# Flux profile of planar-channelled boron

## Problem

Boron ions of energy $E$ = 400 keV and mass $m$ = 11.01 amu enter a silicon crystal parallel to its (110) planes. The space between two neighbouring planes is treated as a model channel. The coordinate $x$ is measured from the midplane, and the planes lie at $x=\pm L$. In the channel an ion has the potential energy

$$U(x)=U_0\,\frac{x^2}{L^2},\qquad |x|\le L .$$

The half-width $L$ = 0.1 nm and the potential height $U_0$ = 100 eV are assumed parameters of the model.

Premises:

- The motion is classical and non-relativistic.
- The entry points $x_0$ are spread uniformly over $-L<x_0<L$, and the transverse velocity at entry is zero.
- Every ion keeps the longitudinal speed $v=\sqrt{2E/m}$. Energy loss and scattering out of the channel are left out.

The relative flux is the ion flux through a plane of constant depth $z$, divided by the uniform flux at entry.

**(a)** Find the period and the wavelength $\lambda$ of the transverse oscillation. (4 marks)

**(b)** Find the relative flux $f(x,z)$ at a single depth, and evaluate it at $z_1$ = 8 nm. (4 marks)

**(c)** Derive the flux profile $F(x)$ averaged over the depth $0<z<\lambda/2$. Show that its mean over the channel is 1, and find its behaviour at the midplane. (6 marks)

**(d)** Evaluate $F$ at $|x|$ = 0.01 nm, 0.05 nm and 0.09 nm. Find the distance from the midplane at which $F=1$. Find also the depth-averaged fraction of the ions in the band $|x|<w$ with $w$ = 0.02 nm, and the mean relative flux in this band. (6 marks)

## Solution

### (a) Period and wavelength

The transverse force is $-dU/dx=-kx$ with the force constant

$$k=\frac{2U_0}{L^2}.$$

Its value is 3200 N/m. The equation of motion $m\ddot x=-kx$ gives the period

$$T=2\pi\sqrt{\frac{m}{k}},$$

which is 15.0 fs. The longitudinal speed is $v=\sqrt{2E/m}$ = 2.65 × 10⁶ m/s. In one period an ion advances by

$$\lambda=vT=2\pi\sqrt{\frac{2E}{k}}=2\pi L\sqrt{\frac{E}{U_0}} .$$

The mass cancels. With the data,

$\lambda$ = **39.7 nm**.

### (b) Flux at a single depth

With zero transverse velocity at entry, the trajectory is

$$x(z)=x_0\cos\varphi,\qquad \varphi=\frac{2\pi z}{\lambda}.$$

The wavelength does not depend on $x_0$, so all ions have the same phase $\varphi$ at a given depth. Their phases do not mix. The map from $x_0$ to $x$ is a uniform compression by the factor $|\cos\varphi|$. Ions that entered through a strip of width $dx_0$ pass through a strip of width $|\cos\varphi|\,dx_0$. Conservation of their number gives, for $\cos\varphi\ne0$,

$$f(x,z)=\begin{cases}\dfrac{1}{|\cos\varphi|}, & |x|<L|\cos\varphi|,\\ 0, & |x|>L|\cos\varphi| .\end{cases}$$

The flux at a single depth is therefore uniform across a beam of half-width $L|\cos\varphi|$. At $z=\lambda/4$ all ions cross the midplane together.

At $z_1$ = 8 nm the phase is $\varphi_1$ = 1.26 rad. The beam half-width is 0.0301 nm, and the relative flux within it is **3.32**. The position $|x|$ = 0.05 nm lies outside the beam at this depth and receives no flux.

### (c) Depth-averaged profile

The depth interval $0<z<\lambda/2$ corresponds to $0<\varphi<\pi$. Since $|\cos\varphi|$ is symmetric about $\varphi=\pi/2$, the average can be taken over $0<\varphi<\pi/2$. In this range, a position $x$ receives flux as long as $\cos\varphi>|x|/L$, that is, for $\varphi<\varphi_m=\arccos(|x|/L)$. Hence, for $0<|x|\le L$,

$$F(x)=\frac{2}{\pi}\int_0^{\varphi_m}\frac{d\varphi}{\cos\varphi}
=\frac{2}{\pi}\ln\left(\frac{1}{\cos\varphi_m}+\tan\varphi_m\right).$$

Insert $1/\cos\varphi_m=L/|x|$ and $\tan\varphi_m=\sqrt{L^2/x^2-1}$:

$$F(x)=\frac{2}{\pi}\ln\left(\frac{L}{|x|}+\sqrt{\frac{L^2}{x^2}-1}\right),$$

$$\boxed{F(x)=\frac{2}{\pi}\,\operatorname{arccosh}\frac{L}{|x|}}$$

**Mean value.** At each depth with $\cos\varphi\neq0$, the mean of $f$ over the channel is

$$\frac{1}{2L}\int_{-L}^{L}f\,dx=\frac{1}{2L}\cdot 2L|\cos\varphi|\cdot\frac{1}{|\cos\varphi|}=1 .$$

Averaging over depth leaves this value unchanged, so

$$\frac{1}{2L}\int_{-L}^{L}F(x)\,dx=1 .$$

**Midplane.** For $|x|\to0$ the square root in the logarithm approaches $L/|x|$, and

$$F(x)-\frac{2}{\pi}\ln\frac{2L}{|x|}\to0 .$$

The averaged flux diverges logarithmically at the midplane. At the planes, $|x|=L$, it vanishes.

### (d) Numerical values

The ratio $L/|x|$ is dimensionless, and so is $F$:

| $\lvert x\rvert$ (nm) | $L/\lvert x\rvert$ | $F$ |
|---|---|---|
| 0.01 | 10 | 1.91 |
| 0.05 | 2 | 0.838 |
| 0.09 | 1.11 | 0.297 |

**Position with $F=1$.** The condition $\operatorname{arccosh}(L/|x|)=\pi/2$ gives

$$|x|=\frac{L}{\cosh(\pi/2)},$$

which is **0.0399 nm**. Since $F$ falls as $|x|$ grows, the averaged flux exceeds the entry flux between the midplane and this distance, and is smaller beyond it.

The distance $|x|$ from the midplane is varied in the plot of $F(x)$ and its midplane form $(2/\pi)\ln(2L/|x|)$, with $L$ = 0.1 nm held fixed. The two curves merge towards the midplane and separate towards the plane, where $F$ falls to zero but the midplane form still gives 0.441. The depth-averaged flux crosses the entry flux at the marked distance.

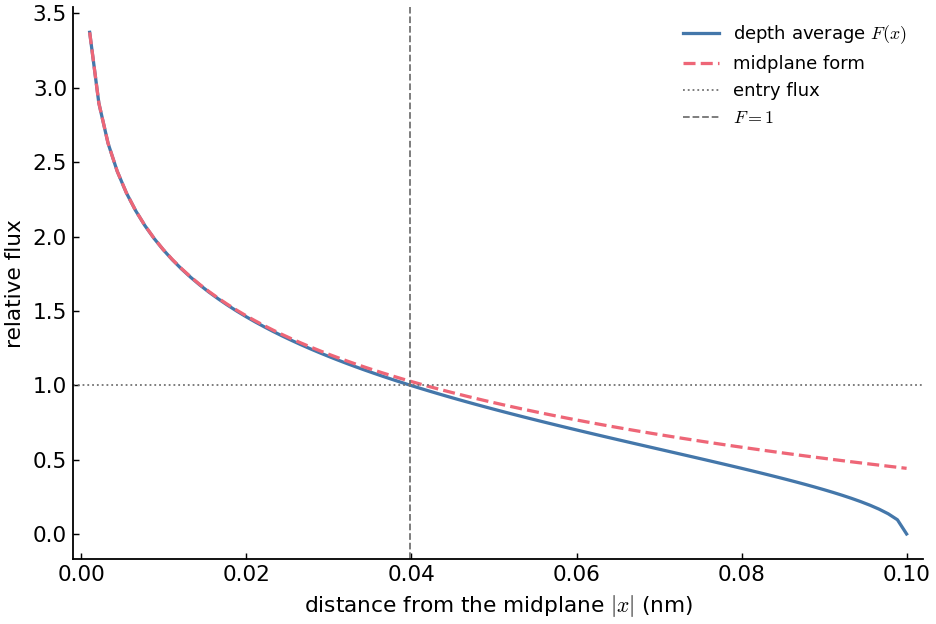

**Fraction in the band.** At a single depth the beam is uniform over the half-width $L|\cos\varphi|$. The fraction of ions with $|x|<w$ is $w/(L|\cos\varphi|)$ while the beam is wider than the band, and 1 when the beam fits inside it. With $\varphi_w=\arccos(w/L)$, the depth average is

$$P(w)=\frac{2}{\pi}\left[\int_0^{\varphi_w}\frac{w}{L\cos\varphi}\,d\varphi+\left(\frac{\pi}{2}-\varphi_w\right)\right].$$

The first integral has the form solved in part (c), and $\pi/2-\varphi_w=\arcsin(w/L)$. Thus

$$P(w)=\frac{2}{\pi}\left[\frac{w}{L}\operatorname{arccosh}\frac{L}{w}+\arcsin\frac{w}{L}\right].$$

For $w/L$ = 0.02 nm / 0.1 nm = 0.200, the fraction is $P$ = **42.0 %**. At entry the same band holds the fraction $w/L$, or 20 %.

**Mean flux in the band.** The ratio of these two fractions is the mean relative flux:

$$\bar F=\frac{P(w)}{w/L}.$$

Its value is **2.10**. The mean over a band of finite width is finite although $F$ diverges at $x=0$.

## Results

| Quantity | Value |
|---|---|
| Oscillation period $T$ | 15.0 fs |
| Oscillation wavelength $\lambda$ | 39.7 nm |
| Relative flux within the beam at $z_1$ | 3.32 |
| Distance from the midplane with $F=1$ | 0.0399 nm |
| Fraction of ions in the band | 42.0 % |
| Mean relative flux in the band | 2.10 |

These values belong to the model channel with the assumed $L$ and $U_0$.